\noindent Dear colleague,

\medskip
\noindent A resist line with softened sidewalls bends as if it were made of a softer glass, and its apparent modulus changes with its width even when neither the glass nor the softened layer changes. Let the line have total width $W$, a skin of thickness $d$ on each sidewall, a core of Young's modulus $E_{\mathrm{core}}$ and skins of modulus $E_{\mathrm{skin}}=rE_{\mathrm{core}}$. The modulus that you would infer from bending is then
\begin{equation}
\frac{E_{\mathrm{eff}}}{E_{\mathrm{core}}}=r+(1-r)\left(1-\frac{2d}{W}\right)^{3}.
\label{eq:result}
\end{equation}
Below I derive this from stated premises, work out what it implies for a series of widths, and show how two widths yield both $d$ and $r$. A numerical illustration for molecular-glass lines comes last.

\section*{Premises and conventions}

The $x$ axis runs across the width, with $x=0$ at the midplane and the sidewalls at $x=\pm W/2$. The $y$ axis runs along the line, and $z$ runs upward from the substrate at $z=0$ to the free top at $z=H$. Forces, moments and stiffnesses are all taken per unit length along $y$. The premises are these.

\begin{enumerate}
\item The line is long and uniform along $y$, so that the strain $\varepsilon_y$ vanishes.
\item The line is slender and its slopes are small. Straight normals to the midplane stay straight and normal to it, which excludes shear deformation, and the stress $\sigma_x$ is neglected beside $\sigma_z$.
\item Core and skins are linearly elastic and isotropic, have the same Poisson ratio $\nu$, and are free of stress before loading.
\item The skins are perfectly bonded to the core, have equal and constant thickness $d$ with $0<2d<W$, and cover the full height. The boundary between skin and core is sharp, and the top surface has no skin of its own.
\item The foot of the line is clamped to a rigid substrate. The load is lateral, with no net vertical force.
\end{enumerate}

\section*{From curvature to stress}

Let $u(z)$ be the lateral displacement of the midplane, positive towards $+x$, and let $w_0(z)$ be its vertical displacement. By premise 2, a point at distance $x$ from the midplane moves vertically by $w_0-xu'$, where a prime denotes $d/dz$. Its vertical strain is therefore
\begin{equation}
\varepsilon_z=w_0'-x\,u''.
\label{eq:strain}
\end{equation}
This strain is continuous across the bonded interfaces. The stress is not, because the modulus jumps there.

With $\sigma_x=0$, Hooke's law for the two remaining normal strains reads
\begin{equation}
\varepsilon_y=\frac{\sigma_y-\nu\sigma_z}{E},\qquad
\varepsilon_z=\frac{\sigma_z-\nu\sigma_y}{E}.
\end{equation}
Premise 1 sets $\varepsilon_y=0$, which gives $\sigma_y=\nu\sigma_z$. Inserting this in the second relation gives $\varepsilon_z=(1-\nu^2)\sigma_z/E$, or
\begin{equation}
\sigma_z=\frac{E(x)}{1-\nu^{2}}\,\varepsilon_z ,
\label{eq:stress}
\end{equation}
where $E(x)$ equals $E_{\mathrm{core}}$ for $|x|<W/2-d$ and $rE_{\mathrm{core}}$ for $W/2-d<|x|<W/2$.

The midplane strain $w_0'$ follows from the balance of vertical forces. With no net vertical force,
\begin{equation}
0=\int_{-W/2}^{W/2}\sigma_z\,dx
=\frac{1}{1-\nu^2}\left[w_0'\int_{-W/2}^{W/2}E\,dx-u''\int_{-W/2}^{W/2}xE\,dx\right].
\end{equation}
The two skins are alike, so $E(x)$ is even and the last integral vanishes. The first integral is positive, hence $w_0'=0$. The midplane is the neutral plane, and the strain is simply $-xu''$.

\section*{The bending stiffness}

Define the bending moment as $m=-\int x\sigma_z\,dx$. With this sign, a positive moment goes with a positive curvature $u''$. Inserting the stress gives
\begin{equation}
m=D\,u'',\qquad
D=\frac{1}{1-\nu^{2}}\int_{-W/2}^{W/2}E(x)\,x^{2}\,dx .
\label{eq:D}
\end{equation}
The factor $x^2$ has two sources: the strain grows in proportion to $x$, and so does the lever arm of the stress. Material near the sidewalls therefore carries more weight than material near the midplane.

The integral splits into core and skins. Because the integrand is even, twice the integral over positive $x$ suffices:
\begin{align}
\int_{-W/2}^{W/2}E\,x^2\,dx
&=2E_{\mathrm{core}}\int_0^{W/2-d}x^2\,dx
+2rE_{\mathrm{core}}\int_{W/2-d}^{W/2}x^2\,dx\nonumber\\
&=\frac{E_{\mathrm{core}}}{12}\left\{(W-2d)^3+r\left[W^3-(W-2d)^3\right]\right\}.
\end{align}
The second line uses $2(W/2-d)^3/3=(W-2d)^3/12$ and $2(W/2)^3/3=W^3/12$. Collecting the terms in $(W-2d)^3$ gives
\begin{equation}
D=\frac{E_{\mathrm{core}}W^3}{12(1-\nu^2)}
\left[r+(1-r)\left(1-\frac{2d}{W}\right)^3\right].
\label{eq:Dclosed}
\end{equation}

\section*{What a deflection measurement reports}

To turn the stiffness into an apparent modulus, consider a definite test. Let the rinse liquid exert a pressure difference $p$ between the two sidewalls, uniform over the height and directed towards $+x$. The part of the line above height $z$ is in equilibrium when the moment at the cut balances the moment of the load above it:
\begin{equation}
D\,u''(z)=\int_z^H p\,(\zeta-z)\,d\zeta=\frac{p\,(H-z)^2}{2}.
\label{eq:balance}
\end{equation}
The clamp requires $u(0)=0$ and $u'(0)=0$. One integration gives the slope,
\begin{equation}
u'(z)=\frac{p}{6D}\left[H^3-(H-z)^3\right],
\end{equation}
and a second one, taken from $0$ to $H$, gives the tip deflection
\begin{equation}
\delta=u(H)=\frac{p}{6D}\left(H^4-\frac{H^4}{4}\right)=\frac{pH^4}{8D}.
\label{eq:tip}
\end{equation}

Suppose that you interpret $\delta$ as the deflection of a homogeneous line with the same outer width $W$ and the same $\nu$. Such a line of modulus $E$ has $D=EW^3/[12(1-\nu^2)]$. The modulus you would report is therefore
\begin{equation}
E_{\mathrm{eff}}=\frac{3(1-\nu^2)\,pH^4}{2\,\delta\,W^3}
=\frac{12(1-\nu^2)D}{W^3}.
\label{eq:apparent}
\end{equation}
Substituting \eqref{eq:Dclosed} into the right-hand side gives \eqref{eq:result}, as claimed.

The uniform pressure is not essential. For any prescribed lateral load, statics fixes $m(z)$ without reference to the moduli. Since $D$ does not depend on $z$, integrating $u''=m/D$ with the same clamp conditions gives a deflection proportional to $1/D$. The homogeneous line has the same proportionality factor, so each such load leads to the same $E_{\mathrm{eff}}$.

\section*{Why narrow lines look softer}

It helps to write $s=1-2d/W$ for the fraction of the width that the core occupies. Then $E_{\mathrm{eff}}/E_{\mathrm{core}}=r+(1-r)s^3$. At fixed $d$ and $r$, differentiation gives
\begin{equation}
\frac{\partial}{\partial W}\left(\frac{E_{\mathrm{eff}}}{E_{\mathrm{core}}}\right)
=\frac{6d(1-r)}{W^2}\,s^2 .
\label{eq:slope}
\end{equation}
For softened skins, $r<1$, the right-hand side is positive, so a narrower line has a lower apparent modulus. As $W$ falls towards $2d$ the ratio tends to $r$, and as $W$ grows without limit it tends to 1. The strength of the effect is set by $d/W$ and $r$ together: a skin with $r$ close to 1 changes little at any width.

A comparison with stretching shows how strongly bending weights the skins. A vertical pull produces the same strain across the whole width, so it senses the plain average of the modulus, $E_{\mathrm{str}}=E_{\mathrm{core}}[r+(1-r)s]$. The two losses of modulus stand in the ratio
\begin{equation}
\frac{E_{\mathrm{core}}-E_{\mathrm{eff}}}{E_{\mathrm{core}}-E_{\mathrm{str}}}
=\frac{1-s^3}{1-s}=1+s+s^2 .
\label{eq:loss}
\end{equation}
This ratio lies between 1 and 3 and approaches 3 for thin skins. To first order in $d/W$ the apparent modulus is accordingly
\begin{equation}
\frac{E_{\mathrm{eff}}}{E_{\mathrm{core}}}\simeq 1-6(1-r)\frac{d}{W}.
\label{eq:thin}
\end{equation}

The same effect appears if you plot stiffness against width on logarithmic axes. A homogeneous material gives $D\propto W^3$. With a fixed skin, \eqref{eq:Dclosed} gives the local exponent
\begin{equation}
n=\frac{\partial\ln D}{\partial\ln W}
=3+\frac{3(1-r)s^2(1-s)}{r+(1-r)s^3}.
\label{eq:exponent}
\end{equation}
The second term is positive for $r<1$. Under the premises above, an exponent larger than 3 is thus the signature of softened sidewalls.

\section*{Separating skin thickness from skin modulus}

A single width gives one equation for the two unknowns $d$ and $r$, so it cannot separate a thin, very soft skin from a thicker, stiffer one. Two widths can, provided that $E_{\mathrm{core}}$ is known and both lines share the same $d$, $r$ and $E_{\mathrm{core}}$. Let $W_1<W_2$, let $s_1$ and $s_2$ be the corresponding core fractions, and define the measured deficits
\begin{equation}
\Delta_i=1-\frac{E_{\mathrm{eff}}(W_i)}{E_{\mathrm{core}}}=(1-r)(1-s_i^3),\qquad i=1,2 .
\end{equation}
For $r\neq1$ the factor $1-r$ cancels from their quotient:
\begin{equation}
Q=\frac{\Delta_1}{\Delta_2}
=\frac{1-(1-2d/W_1)^3}{1-(1-2d/W_2)^3}.
\label{eq:Q}
\end{equation}
The right-hand side contains $d$ as its single unknown. To see that it fixes $d$ uniquely, take the logarithmic derivative of one factor:
\begin{equation}
\frac{\partial\ln(1-s^3)}{\partial\ln d}
=\frac{3s^2(1-s)}{1-s^3}
=\frac{3s^2}{1+s+s^2}
=\frac{3}{1+s^{-1}+s^{-2}} .
\label{eq:mono}
\end{equation}
The last form increases with $s$. The narrower line has the smaller core fraction, $s_1<s_2$, so $\partial\ln Q/\partial\ln d$ is a smaller number minus a larger one and is negative. $Q$ therefore falls strictly as $d$ grows, from $W_2/W_1$ for $d\to0$ to $1/[1-(1-W_1/W_2)^3]$ for $d\to W_1/2$. A measured $Q$ between these limits belongs to one thickness $d$. The skin ratio then follows from
\begin{equation}
r=1-\frac{\Delta_1}{1-(1-2d/W_1)^3}.
\label{eq:rfit}
\end{equation}
A value of $Q$ outside the limits, or a result $r\le0$, contradicts the premises or the data.

\section*{Illustration: molecular-glass lines with plasticised sidewalls}

Take two model lines of molecular glass, with widths $W_1=$ 20~nm and $W_2=$ 30~nm, both of height 120~nm. The rinse applies a lateral pressure difference of 0.2~MPa to each. I assume a core modulus of 3~GPa, a Poisson ratio of 0.35, a plasticised skin of 3~nm on each sidewall, and a modulus ratio $r=$ 0.3. These four assumed parameters define the model, and the results below belong to it rather than to a particular glass.

For the narrow line the core fraction is $s_1=$ 0.700, and \eqref{eq:result} gives
\begin{equation}
\frac{E_{\mathrm{eff}}(W_1)}{E_{\mathrm{core}}}
=r+(1-r)s_1^3=0.540.
\end{equation}
The plain average over the width would be 0.790. The tip deflections follow from \eqref{eq:tip}, and those of lines without skins from the same formula with $r=1$:

\begin{center}
\begin{tabular}{lcc}
\hline
 & narrow line & wide line\\
\hline
Width (nm) & 20 & 30\\
$E_{\mathrm{eff}}/E_{\mathrm{core}}$ & 0.540 & 0.658\\
$E_{\mathrm{eff}}$ (GPa) & 1.62 & 1.98\\
Tip deflection (nm) & 4.21 & 1.02\\
Tip deflection without skins (nm) & 2.27 & 0.674\\
\hline
\end{tabular}
\end{center}

The slope is largest at the tip, where it equals $pH^3/(6D)$. For the narrow line this is 0.0468, and its square, which the small-slope premise drops beside 1, is 0.0022.

The narrow line bends 4.11 times as far as the wide one, whereas homogeneous lines would differ by a factor of 3.38. A power law drawn through the two stiffnesses has the exponent 3.49, above the value 3 of a homogeneous material.

The rise of the apparent modulus with width, derived in \eqref{eq:slope}, is plotted here for the model skin, with $d=$ 3~nm and $r=$ 0.3 held fixed, beside the plain average that stretching senses. Both curves start from $r$ at $W=2d$, and at every larger width shown the bending curve lies below the stretching curve. The vertical lines mark the two model widths.

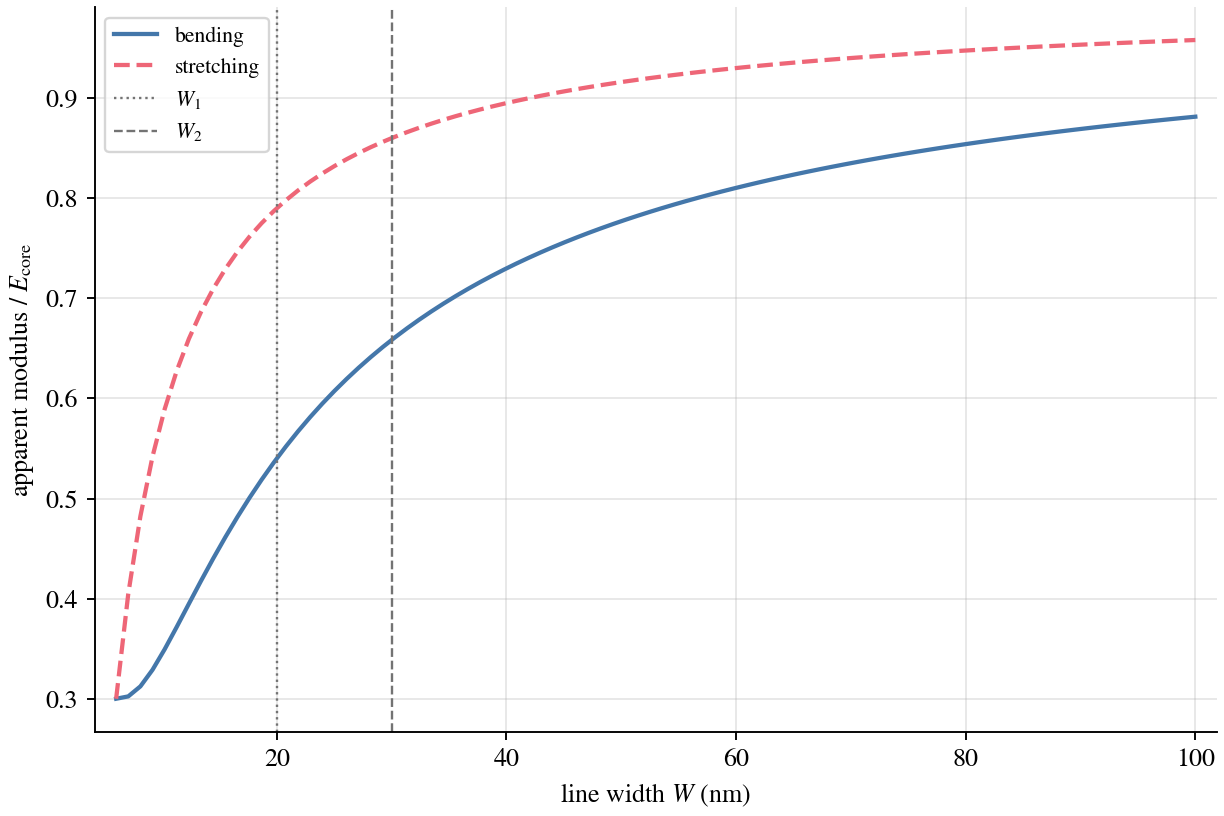

Now treat the two apparent moduli as data. Their deficits have the quotient $Q=$ 1.35. Solving \eqref{eq:Q} gives $d=$ 3~nm, and \eqref{eq:rfit} then gives $r=$ 0.300, which are the skin parameters put into the model. The lower apparent modulus of the narrow line thus comes entirely from the larger share of its width that the same skin occupies.